# Germanium pickup by hydrogen chloride: the assumption of excess hydrogen

## Problem

A gas of hydrogen (inlet partial pressure $P_0$) and hydrogen chloride (inlet partial pressure $p$) flows over solid germanium, which is consumed by

$$\mathrm{Ge(s)+2\,HCl(g)\rightleftharpoons GeCl_2(g)+H_2(g)} .$$

The following premises hold throughout.

- The gases are ideal, and temperature and total pressure are uniform.
- Germanium is pure, with activity 1, and is present in surplus.
- The inlet gas carries no germanium, and $\mathrm{GeCl_2}$ is the one germanium-bearing gas in the model.
- The equilibrium constant is $K=P_{\mathrm{GeCl_2}}P_{\mathrm{H_2}}/P_{\mathrm{HCl}}^2$. It is dimensionless, since two gas molecules stand on each side of the reaction.

(a) Find the largest $\mathrm{GeCl_2}$ pressure when hydrogen is in excess, and the germanium removal that it allows per unit of gas. (5 marks)

(b) Show where the excess of hydrogen enters, and set up the problem without it. (3 marks)

(c) Derive the first correction. (5 marks)

(d) Bound the correction for every value of $K$. (4 marks)

(e) Evaluate it for $P_0=$ 10 kPa and $p=$ 2 kPa, with an assumed $K=$ 2. (5 marks)

(f) Find the error of the formula in (a) when the inlet hydrogen is removed altogether. (3 marks)

## Solution

### (a) The ceiling with excess hydrogen

Let $x$ be the partial pressure of $\mathrm{GeCl_2}$. Each $\mathrm{GeCl_2}$ molecule uses two HCl molecules, and the number of gas molecules does not change. At fixed temperature and total pressure, therefore,

$$P_{\mathrm{HCl}}=p-2x .$$

Excess hydrogen means that $P_{\mathrm{H_2}}$ is set equal to $P_0$. With $q=K/P_0$, equilibrium requires

$$x=q(p-2x)^2 ,$$

or, after expansion,

$$4q\,x^2-(1+4qp)\,x+qp^2=0 .$$

The discriminant is $(1+4qp)^2-16q^2p^2=1+8qp$. The product of the two roots is $p^2/4$, so the smaller root lies below $p/2$ and the larger one above it. Since $P_{\mathrm{HCl}}$ cannot be negative, the smaller root applies:

$$\boxed{x_0=\frac{1+4qp-\sqrt{1+8qp}}{8q}}$$

This root is a ceiling. The reaction quotient $xP_0/(p-2x)^2$ rises steadily from zero as $x$ grows from zero towards $p/2$. Net etching proceeds while the quotient is below $K$ and stops when it reaches $K$, which happens at $x_0$.

The number of gas molecules is conserved, so the number of germanium atoms removed per inlet gas molecule is $x/(P_0+p)$. Its ceiling is $x_0/(P_0+p)$.

### (b) Where the assumption enters

The assumption enters at one step, the replacement of $P_{\mathrm{H_2}}$ by $P_0$. The reaction makes one $\mathrm{H_2}$ molecule for each $\mathrm{GeCl_2}$ molecule, so the hydrogen balance is

$$P_{\mathrm{H_2}}=P_0+x .$$

The equilibrium condition without the assumption is

$$x(P_0+x)=K(p-2x)^2 .$$

Its root between 0 and $p/2$ is

$$x=\frac{2Kp^2}{P_0+4Kp+\sqrt{P_0^2+8KpP_0+4Kp^2}} .$$

This form also covers $K=1/4$, where the quadratic term cancels. The added hydrogen raises the reaction quotient at every $x>0$. Equilibrium is then reached at a smaller $x$, so the correction is negative.

### (c) The first correction

Introduce the dimensionless quantities

$$y=\frac{x}{p},\qquad u=qp=\frac{Kp}{P_0},\qquad \varepsilon=\frac{p}{P_0},\qquad s=\sqrt{1+8u} .$$

The condition from (b) becomes

$$u(1-2y)^2-y=\varepsilon y^2 .$$

For $\varepsilon=0$ at fixed $u$, the solution is that of part (a). Substituting $8u=s^2-1$ simplifies it to

$$y_0=\frac{x_0}{p}=\frac{s-1}{2(s+1)} .$$

Now write $y=y_0-d$, where $d$ is the loss caused by the extra hydrogen. The left side of the condition is a quadratic in $y$ that vanishes at $y_0$. Its slope there is

$$-4u(1-2y_0)-1=-s ,$$

because $1-2y_0=2/(s+1)=(s-1)/(4u)$. Its second derivative is $8u$. The expansion about $y_0$ terminates, and the condition reads

$$s\,d+4u\,d^2=\varepsilon(y_0-d)^2 .$$

To first order in $\varepsilon$, the terms containing $d^2$ and $\varepsilon d$ drop out. This leaves $d=\varepsilon y_0^2/s$, or in pressures

$$\boxed{x\simeq x_0\left[1-\frac{x_0}{P_0\sqrt{1+8qp}}\right]}$$

**Check by a second route.** Taking the logarithm of $y_0=u(1-2y_0)^2$ and differentiating gives

$$\frac{d\ln y_0}{d\ln u}=\frac{1-2y_0}{1+2y_0}=\frac1s .$$

Raising the hydrogen pressure from $P_0$ to $P_0+x_0$ lowers $q$ by the fraction $x_0/P_0$ to first order. The pickup then falls by the fraction $x_0/(P_0s)$, in agreement with the boxed result.

The two factors have separate meanings. The ratio $x_0/P_0$ measures how much hydrogen the reaction adds, and $1/s$ measures how strongly the pickup responds to it.

### (d) A bound for every $K$

In the condition for $d$, the term $4u\,d^2$ is positive, and $0<y<y_0$. Hence

$$s\,d<\varepsilon y^2<\varepsilon y_0^2 .$$

The true loss is therefore smaller than the first-order loss, for any $\varepsilon>0$. The relative first-order loss is

$$\frac{\varepsilon y_0}{s}=\frac{\varepsilon}{2}\,\frac{s-1}{s(s+1)} .$$

With $w=s-1>0$, the reciprocal of the last fraction is

$$\frac{(w+1)(w+2)}{w}=w+\frac2w+3\ \ge\ 3+2\sqrt2 ,$$

by the inequality of arithmetic and geometric means. Since $1/(3+2\sqrt2)=3-2\sqrt2$, it follows that

$$\boxed{\frac{x_0-x}{x_0}<\frac{3-2\sqrt2}{2}\,\frac{p}{P_0}}$$

The numerical factor is 0.0858. The first-order loss reaches this bound at $w=\sqrt2$, that is, at $qp=(1+\sqrt2)/4$.

The maximum arises from two opposing trends. At small $qp$ the reaction adds little hydrogen, since $y_0$ tends to zero. At large $qp$ the HCl is nearly used up, and the response $1/s$ tends to zero.

### (e) Size of the correction for germanium

The ratio of inlet pressures is $\varepsilon=$ 0.200. The assumed $K$ gives $qp=$ 0.400 and $s=$ 2.05. The steps are as follows.

1. The ceiling with excess hydrogen is $x_0=$ 0.344 kPa.
2. The first correction is $-x_0^2/(P_0s)=$ −5.78 Pa, a relative loss of 1.68 percent.
3. The corrected ceiling is 0.3384 kPa.
4. The full root from (b) is 0.3386 kPa, a relative loss of 1.62 percent.

The first-order loss exceeds the full loss, as (d) requires.

For the removal per unit of gas, take the atomic mass of germanium as 72.63 amu. One mole of inlet gas can remove at most 2.083 g of germanium according to the formula of (a), and 2.049 g according to the full root. Both masses belong to the model with the assumed $K$.

The same $P_0$ and $K$ with other HCl pressures give this table. Losses are in percent of $x_0$.

| $p$ (kPa) | $x_0$ (kPa) | First-order loss | Full loss | Bound for every $K$ |
|---|---|---|---|---|
| 0.2 | 0.00693 | 0.0603 | 0.0602 | 0.172 |
| 2 | 0.344 | 1.68 | 1.62 | 1.72 |
| 10 | 3.05 | 7.39 | 6.26 | 8.58 |

The last column does not depend on the assumed $K$. At $p=$ 2 kPa, the loss stays below 1.72 percent whatever the equilibrium constant of the germanium reaction is, under the stated premises. The first-order loss would reach that value at $K=$ 3.02.

Both the first-order loss and the full loss rise to a maximum and fall again as $K$ grows; the first-order curve touches the bound, while the full loss stays below it. The losses are plotted against $K$ with $P_0=$ 10 kPa and $p=$ 2 kPa held fixed.

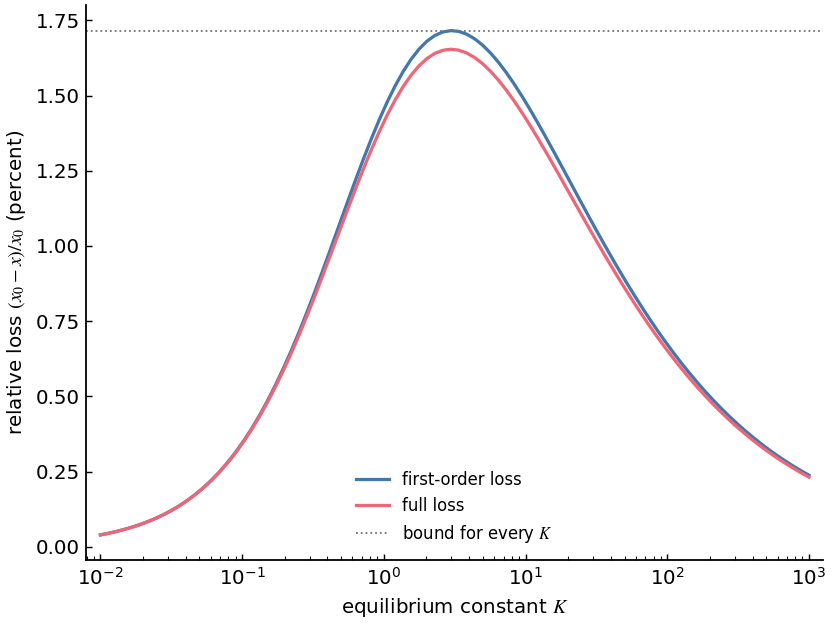

The bound also gives a condition on the inlet gas. A loss below 1 percent is assured for every $K$ if

$$p\le 2(3+2\sqrt2)\,P_0\times\text{(permitted fractional loss)} ,$$

which is 1.17 kPa here.

### (f) No hydrogen in the inlet

For $P_0=0$, all the hydrogen comes from the reaction, and the condition in (b) becomes $x^2=K(p-2x)^2$. The positive square root gives

$$x=\frac{\sqrt K}{1+2\sqrt K}\,p .$$

The formula of (a) behaves differently. As $P_0\to0$, $q$ grows without limit and $x_0\to p/2$, which is complete consumption of the HCl. The relative loss against this limit is

$$\boxed{\frac{x_0-x}{x_0}\to\frac{1}{1+2\sqrt K}}$$

With the assumed $K$ this is 26.1 percent. The formula of (a) thus predicts complete use of the HCl for any $K>0$, while the hydrogen made by the reaction keeps the true ceiling below $p/2$.